# Infiltration depth: apparent activation energy and optimum temperature

**Problem.** Diethylzinc vapour enters one face of an initially empty polyester film of thickness $L$ on an impermeable support. Find how the infiltration depth $X$ scales, its apparent activation energy, and the temperature of greatest depth.

**Premises.** Each run is isothermal. The diffusivity $D$ is uniform, and each immobile trap (density $N$) binds one molecule instantly and irreversibly. The surface concentration of free precursor is $C_s=S(T)\,p$. Pressure $p$, trap density $N$ and exposure time $t$ are fixed when $T$ varies. Energies are local slopes:

$$E_D=RT^2\frac{d\ln D}{dT},\qquad \Delta H_s=RT^2\frac{d\ln S}{dT},\qquad E_{app}=RT^2\frac{\partial\ln X}{\partial T}.$$

## (a) Dimensional analysis and front law

Before the front reaches the support, $X$ depends on $D,t,C_s,N$. With length, time and amount as independent dimensions, two groups remain:

$$\frac{X}{\sqrt{Dt}}=2\lambda(\varepsilon),\qquad \varepsilon=\frac{C_s}{N}.$$

Behind the front, the diffusion equation with $C(0)=C_s$ and $C(X)=0$ gives

$$C=C_s\left[1-\frac{\operatorname{erf}(x/2\sqrt{Dt})}{\operatorname{erf}\lambda}\right].$$

The flux arriving at the front fills traps, $N\,dX/dt=-D\,\partial C/\partial x|_X$, so

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon .$$

Thus $X\propto (Dt)^{1/2}$ at every $\varepsilon$. Pressure, solubility and trap density act through $\varepsilon$.

## (b) Small and large $\varepsilon$

**Small $\varepsilon$** (low pressure or dense traps). Expansion gives $\varepsilon=2\lambda^2+\tfrac43\lambda^4+\dots$, hence

$$X=\sqrt{\frac{2DC_st}{N}}\left(1-\frac{\varepsilon}{6}+\dots\right).$$

**Large $\varepsilon$.** Here $\operatorname{erf}\lambda\to1$. With $z=2\varepsilon^2/\pi$, the front law becomes $2\lambda^2+\ln(2\lambda^2)=\ln z$, and one iteration gives

$$\lambda^2\simeq\tfrac12\left(\ln z-\ln\ln z\right).$$

The depth then grows as $\sqrt{\ln\varepsilon}$ to leading order.

## (c) Apparent activation energy

Let $g=d\ln\lambda/d\ln\varepsilon$. Logarithmic differentiation of the front law yields

$$E_{app}=\frac{E_D}{2}+g\,\Delta H_s,\qquad \frac1g=1+2\lambda^2+\frac{2\lambda^2}{\varepsilon}.$$

| Regime | $g$ | $E_{app}$ |
|---|---|---|
| $\varepsilon\to0$ | $\frac12-\frac{\varepsilon}{6}$ | $\frac12(E_D+\Delta H_s)-\frac{\varepsilon}{6}\Delta H_s$ |
| $\varepsilon\to\infty$ | $\frac{1}{2\ln\varepsilon}$ | $\frac12E_D+\frac{\Delta H_s}{2\ln\varepsilon}$ |

Define the crossover by $g=\frac14$, half the small-$\varepsilon$ value. It lies at $\varepsilon=$ 6.67.

In the limit $\varepsilon\to0$, depth rises with temperature if $E_D>-\Delta H_s$, falls if $E_D<-\Delta H_s$, and is stationary at equality. Constant unequal energies therefore give no interior maximum. A maximum occurs where $E_D+\Delta H_s$ crosses from positive to negative as $T$ increases.

## (d) Temperature regimes

Take constant $E_D$ and the model law $E_D+\Delta H_s=\kappa(T^*-T)$, with $\kappa>0$. Let $\tau=T/T^*$, $n=\kappa/2R$ and $X^*=X(T^*)$. Integrating $E_{app}/RT^2$ in the limit $\varepsilon\to0$ gives

$$\ln\frac{X}{X^*}=n\left(1-\frac1\tau-\ln\tau\right).$$

- **Low $\tau$:** the leading term is $-n/\tau$, with correction $-n\ln\tau$; $E_{app}\to\kappa T^*/2$.
- **High $\tau$:** $X/X^*\simeq(e/\tau)^n(1-n/\tau)$.
- **Near the maximum:** with $\delta=\tau-1$, $\ln(X/X^*)=-\frac n2\delta^2+\frac{2n}{3}\delta^3+\dots$. These two terms have equal size at $|\delta|=\frac34$, so the parabolic form requires $|\delta|\ll\frac34$.

At finite $\varepsilon$, setting $E_{app}=0$ gives

$$T_{opt}-T^*=\frac{E_D}{\kappa}\left(\lambda^2+\frac{\lambda^2}{\varepsilon}-\frac12\right)\simeq\frac{\varepsilon E_D}{3\kappa},$$

where $\varepsilon$ and $\lambda$ are taken at $T_{opt}$. To first order, $\varepsilon$ may be evaluated at $T^*$. The optimum moves upward.

## (e) Film thickness

The front reaches the support at

$$t_L=\frac{L^2}{4\lambda^2D}\simeq\frac{NL^2}{2DC_s}\left(1+\frac{\varepsilon}{3}\right).$$

For $t<t_L$ the depth is independent of $L$. For $t>t_L$, $X=L$ and $E_{app}=0$.

## (f) Numbers for the model film

All material parameters are assumed: $T^*=$ 400 K, $E_D=$ 60 kJ/mol and $\kappa=$ 300 J/(mol K); at $T^*$, $D=$ 10⁻¹⁰ cm²/s and $C_s=$ 10²⁰ cm⁻³; $N=$ 2 × 10²¹ cm⁻³. The exposure lasts 600 s and the film is 2000 nm thick. The full depth and $E_{app}$ below use the front law without expansion.

| $T$ (K) | $\varepsilon$ | $\sqrt{2DC_st/N}$ (nm) | Full $X$ (nm) | Full $E_{app}$ (kJ/mol) |
|---|---|---|---|---|
| 360 | 0.302 | 698 | 667 | 8.05 |
| 400 | 0.0500 | 775 | 768 | 0.485 |
| 440 | 0.00827 | 715 | 714 | −5.90 |

The first-order shift of the optimum is 3.33 K; the full condition gives 2.89 K. Hence $T_{opt}=$ 402.9 K, with a depth of 769 nm. At $T^*$ the front needs $t_L=$ 4070 s to reach the support, longer than the exposure.

How does the infiltration depth of the model film vary with temperature, and where does the small-$\varepsilon$ form suffice? The plot compares the full $X$ with $\sqrt{2DC_st/N}$ after an exposure of 600 s, with pressure and trap density held fixed. Both depths pass through a maximum near $T^*$; the small-$\varepsilon$ form overestimates the depth on the cold side, where $\varepsilon$ is larger, and merges with the full result on heating.

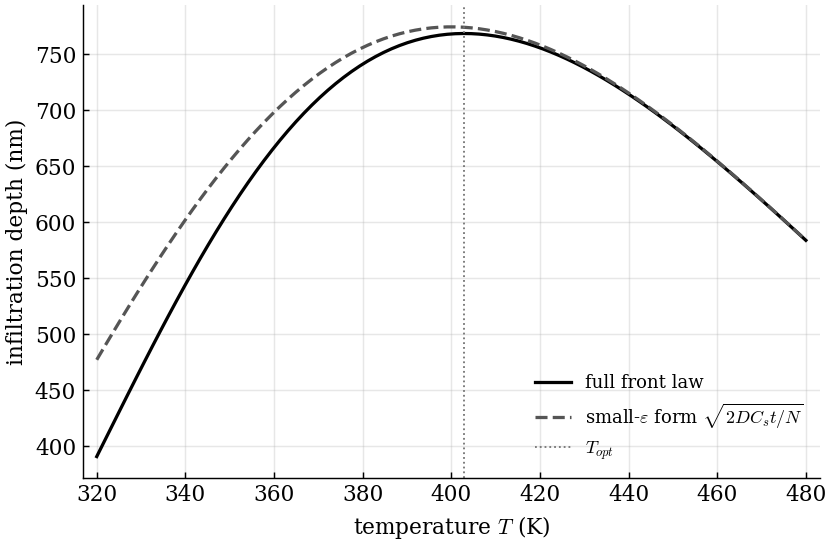

**Answer.** For $\varepsilon\to0$ and $t<t_L$, $E_{app}=(E_D+\Delta H_s)/2$, and the depth is greatest where this sum changes from positive to negative on heating.